\section{The Landauer--Sharvin lower bound on contact resistivity}

\subsection{Premises and conventions}

A planar interface of area $A$ lies at $z=0$, with a degenerate $n$-type semiconductor at $z<0$ and a metal at $z>0$. The elementary charge is $q>0$, so an electron carries charge $-q$. The derivation rests on the following premises.

\begin{enumerate}
\item The mobile electrons of the semiconductor, of density $n$, occupy one spherical valley with twofold spin degeneracy. The energy $E(k)$ depends on $k=|\mathbf k|$ alone, measured from the valley centre, and $E'(k)>0$ for $k>0$. No parabolic form is assumed.
\item The temperature is zero. Electrons that approach the interface from the semiconductor fill their states up to the electrochemical potential $\mu_s$, and those that approach from the metal fill theirs up to $\mu_m$.
\item Electrons are independent and cross the interface region, including any band bending, by elastic coherent scattering. The density $n$ refers to the uniform semiconductor outside this region.
\item The interface is wide, so that sums over transverse wavevectors become integrals. Periodic boundary conditions are used in the transverse directions.
\end{enumerate}

The voltage is defined between the two incoming populations, $qV=\mu_s-\mu_m$. The current density $J$ is counted positive when electrons flow from semiconductor to metal. The specific contact resistivity is
\begin{equation}
\rho_c=\left(\frac{dJ}{dV}\right)^{-1}_{V=0}.
\end{equation}
This is a two-reservoir definition: it includes the resistance that remains when no electron is reflected.

\subsection{Current carried by one mode}

A mode of the semiconductor is a transverse wavevector $\mathbf k_\parallel$ together with a spin direction. For fixed $\mathbf k_\parallel$, the velocity normal to the interface is
\begin{equation}
v_z=\frac{1}{\hbar}\frac{\partial E}{\partial k_z}
   =\frac{E'(k)}{\hbar}\,\frac{k_z}{k}.
\end{equation}
Since $E'(k)>0$, the states that move toward the interface are those with $k_z>0$. Within one mode, the number of states per unit length in $dk_z$ is $dk_z/2\pi$. Full occupation therefore gives the incoming particle current
\begin{equation}
v_z\,\frac{dk_z}{2\pi}
=\frac{1}{2\pi\hbar}\frac{\partial E}{\partial k_z}\,dk_z
=\frac{dE}{h}.
\end{equation}
The velocity has cancelled against the one-dimensional density of states. Each open mode delivers the same particle current per unit energy, whatever its angle of incidence.

\subsection{Transmission and its upper limit}

At energy $E$, let the semiconductor have $M_s$ open modes and the metal $M_m$, with spin included. Each side has as many outgoing as incoming modes. In the semiconductor this follows from $E(k_z)=E(-k_z)$ at fixed $\mathbf k_\parallel$. In the metal it follows because a band periodic in $k_z$ crosses a given energy upward as often as downward.

Let the amplitudes be normalised so that their squared moduli are particle currents. The scattering matrix connects incoming to outgoing amplitudes and has the block form
\begin{equation}
S=\begin{pmatrix} r & t'\\ t & r'\end{pmatrix},
\end{equation}
where $t$ describes passage from semiconductor to metal and $t'$ the reverse passage. Current conservation for every choice of incoming amplitudes requires $S^\dagger S=1$. Because $S$ is a finite square matrix, $SS^\dagger=1$ follows.

An electron incident in semiconductor mode $i$ enters the metal with total probability
\begin{equation}
T_i=\sum_f |t_{fi}|^2 .
\end{equation}
The diagonal elements of $S^\dagger S=1$ in the semiconductor block read
\begin{equation}
\sum_f |r_{fi}|^2+T_i=1,
\qquad\text{hence}\qquad 0\le T_i\le 1.
\label{eq:unitarity}
\end{equation}
The sum over $f$ includes all outgoing modes, so conservation of $\mathbf k_\parallel$ has not been assumed.

The traces of the semiconductor blocks of $S^\dagger S=1$ and $SS^\dagger=1$ are
\begin{equation}
\operatorname{Tr}(r^\dagger r)+\operatorname{Tr}(t^\dagger t)=M_s,
\qquad
\operatorname{Tr}(rr^\dagger)+\operatorname{Tr}(t't'^\dagger)=M_s .
\end{equation}
Since $\operatorname{Tr}(r^\dagger r)=\operatorname{Tr}(rr^\dagger)$, subtraction shows that the total transmission is equal in the two directions:
\begin{equation}
\mathcal T(E)\equiv\sum_i T_i
=\operatorname{Tr}(t^\dagger t)=\operatorname{Tr}(t't'^\dagger).
\end{equation}

\subsection{Linear response at zero temperature}

Let $f_s$ and $f_m$ be the occupations of the incoming states. The current density is the difference of the two transmitted particle currents, multiplied by $q/A$:
\begin{equation}
J=\frac{q}{hA}\int dE\,\mathcal T(E,V)\,[f_s(E)-f_m(E)]
 =\frac{q}{hA}\int_{\mu_m}^{\mu_s}dE\,\mathcal T(E,V).
\end{equation}
The second form holds because the occupations are step functions at zero temperature. The argument $V$ allows the applied voltage to change the potential at the interface.

The integration interval has width $qV$ and closes on the Fermi energy $E_F$ as $V\to0$. If $\mathcal T$ is continuous at $(E_F,0)$, then
\begin{equation}
J=\frac{q^2V}{hA}\left[\mathcal T(E_F,0)+o(1)\right].
\end{equation}
Division by $V$ and the limit $V\to0$ give
\begin{equation}
\frac{1}{\rho_c}=\frac{q^2}{h}\,\frac{1}{A}\sum_i T_i(E_F).
\label{eq:landauer}
\end{equation}
By Eq.~\eqref{eq:unitarity}, the sum cannot exceed the number of open semiconductor modes. It remains to count these modes and to express the count through $n$.

\subsection{Mode count and electron density}

At the Fermi energy a mode is open when some real $k_z$ satisfies $k_\parallel^2+k_z^2=k_F^2$ with $k_z>0$. Since $E(k)$ increases strictly, this requires $k_\parallel<k_F$ and gives one incoming state for each such $\mathbf k_\parallel$ and spin. The open modes fill a disk of area $\pi k_F^2$, the projection of the Fermi sphere onto the interface plane. Transverse wavevectors have density $A/(2\pi)^2$, so
\begin{equation}
\frac{M_s}{A}=2\,\frac{\pi k_F^2}{(2\pi)^2}=\frac{k_F^2}{2\pi}.
\label{eq:modes}
\end{equation}

The electron density follows from the volume of the same sphere:
\begin{equation}
n=2\,\frac{1}{(2\pi)^3}\,\frac{4\pi k_F^3}{3}
 =\frac{k_F^3}{3\pi^2},
\qquad
k_F=(3\pi^2n)^{1/3}.
\label{eq:density}
\end{equation}
Neither count contains the energy scale of the band. At fixed $n$, the radius $k_F$ is therefore independent of the effective mass.

\subsection{The lower bound}

Inserting $\sum_iT_i\le M_s$ and Eq.~\eqref{eq:modes} into Eq.~\eqref{eq:landauer} gives
\begin{equation}
\frac{1}{\rho_c}\le\frac{q^2}{h}\,\frac{k_F^2}{2\pi}.
\end{equation}
Both sides are positive, so inversion reverses the inequality. With Eq.~\eqref{eq:density},
\begin{equation}
\boxed{\;
\rho_c\ge\rho_{\min}
=\frac{2\pi h}{q^2k_F^2}
=\frac{h}{2q^2}\,\frac{4\pi}{(3\pi^2n)^{2/3}}
\;}
\label{eq:bound}
\end{equation}

Equality holds when $T_i=1$ for every open semiconductor mode. Then $t^\dagger t$ is the unit matrix of dimension $M_s$. The matrix $t$ has $M_m$ rows, so its rank is at most $M_m$, and equality requires $M_m\ge M_s$. A metal with fewer open modes than the semiconductor leaves $\rho_c$ above $\rho_{\min}$.

For partial transmission, let $T(\mathbf k_\parallel)$ be the mean of $T_i$ over the two spin directions. Equation~\eqref{eq:landauer} becomes
\begin{equation}
\rho_c=\frac{\rho_{\min}}{\langle T\rangle},
\qquad
\langle T\rangle=\frac{1}{\pi k_F^2}
\int_{k_\parallel<k_F}T(\mathbf k_\parallel)\,d^2k_\parallel .
\end{equation}
If $T$ depends on the angle of incidence $\theta$ alone, the substitution $k_\parallel=k_F\sin\theta$ yields
\begin{equation}
\langle T\rangle=2\int_0^{\pi/2}T(\theta)\sin\theta\cos\theta\,d\theta .
\end{equation}
The effective mass may enter $\rho_c$ through $T$, but it does not enter $\rho_{\min}$.

\subsection{Verification from the three-dimensional flux}

The same bound follows without a division into modes. With the forward states filled up to $k_F$, the particle flux onto the interface is
\begin{align}
\Phi
&=\frac{2}{(2\pi)^3}\int_0^{k_F}dk\,k^2
\int_0^{\pi/2}d\theta\,2\pi\sin\theta\,
\frac{E'(k)}{\hbar}\cos\theta \nonumber\\
&=\frac{1}{4\pi^2\hbar}\int_0^{k_F}k^2E'(k)\,dk .
\end{align}
The angular integral contributed a factor $1/2$. Raising the filling level by $dE_F=E'(k_F)\,dk_F$ changes the flux at the rate
\begin{equation}
\frac{d\Phi}{dE_F}
=\frac{1}{E'(k_F)}\frac{d\Phi}{dk_F}
=\frac{k_F^2}{4\pi^2\hbar}
=\frac{k_F^2}{2\pi h}.
\end{equation}
If all these electrons are transmitted, a voltage $V$ raises the filling level by $qV$ relative to the metal and produces $J=q^2V\,d\Phi/dE_F$. This reproduces $\rho_{\min}$ in Eq.~\eqref{eq:bound}. The factor $E'(k_F)$ cancels for every dispersion allowed by the first premise. A heavier band has slower electrons at $k_F$ and, in the same proportion, more states per unit energy.

\subsection{Dependence on density}

Equation~\eqref{eq:bound} gives $\rho_{\min}\propto n^{-2/3}$, because the conductance follows the cross-section of the Fermi sphere while the density follows its volume. An eightfold density lowers the bound by a factor of four. Solving the inequality for $n$ gives the density that a prescribed $\rho_c$ requires:
\begin{equation}
n\ge\frac{1}{3\pi^2}
\left(\frac{2\pi h}{q^2\rho_c}\right)^{3/2}.
\end{equation}
This condition is necessary under the stated premises. It is also sufficient for reaching the prescribed value or a lower one when all open semiconductor modes are perfectly transmitted.

\subsection{Numerical illustration: a single-valley model of n-InAs}

Consider $n$-InAs with a mobile electron density of 10²⁰ cm$^{-3}$. The model places all these electrons in one spherical $\Gamma$ valley at zero temperature and sets $T_i=1$. The values below belong to this model.

Equation~\eqref{eq:density} gives a Fermi wavevector of 1.44 nm$^{-1}$. By Eq.~\eqref{eq:modes}, the interface has 0.328 open modes per nm$^2$, with both spin directions counted. The prefactor $h/(2q^2)$ is 12906 $\Omega$. Equation~\eqref{eq:bound} then yields a minimum specific contact resistivity of
\begin{center}
7.87 × 10⁻¹⁰ $\Omega\,$cm$^2$.
\end{center}

For a square part of the interface with a side of 100 nm, the area-averaged count is 3280 open modes. The corresponding minimum resistance, $h/(q^2M_s)=\rho_{\min}/A$, is 7.87 $\Omega$. No effective mass or band gap was needed for these values.

The plot below shows $\rho_{\min}$ against the electron density $n$ on logarithmic axes, for one spherical valley at zero temperature with $T_i=1$. The bound falls along a straight line of slope $-2/3$, and the two marked values meet on it at the density of the example, 10²⁰ cm$^{-3}$. Contact resistivities below the line are excluded under the stated premises.

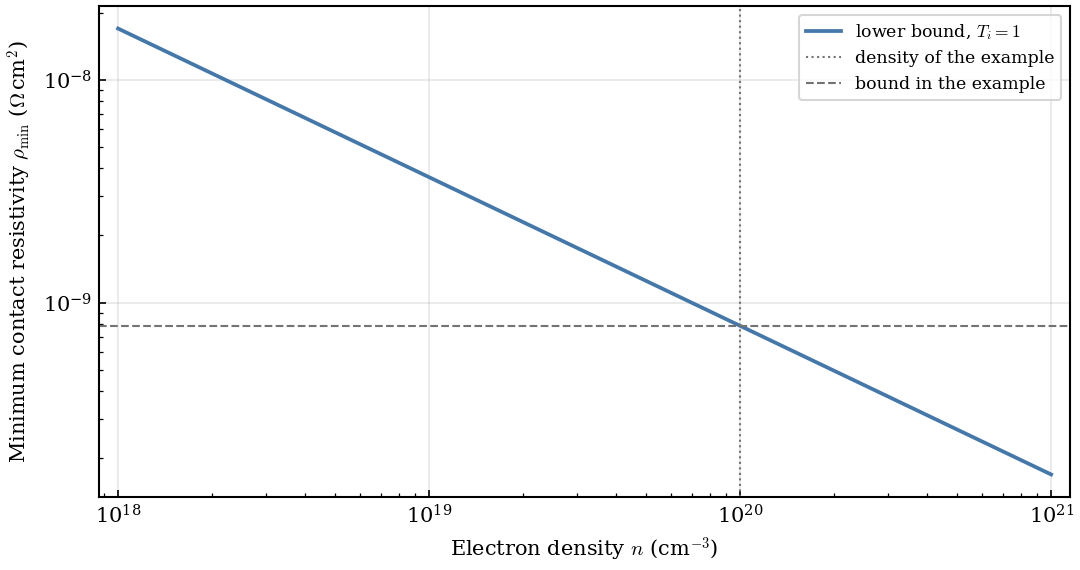

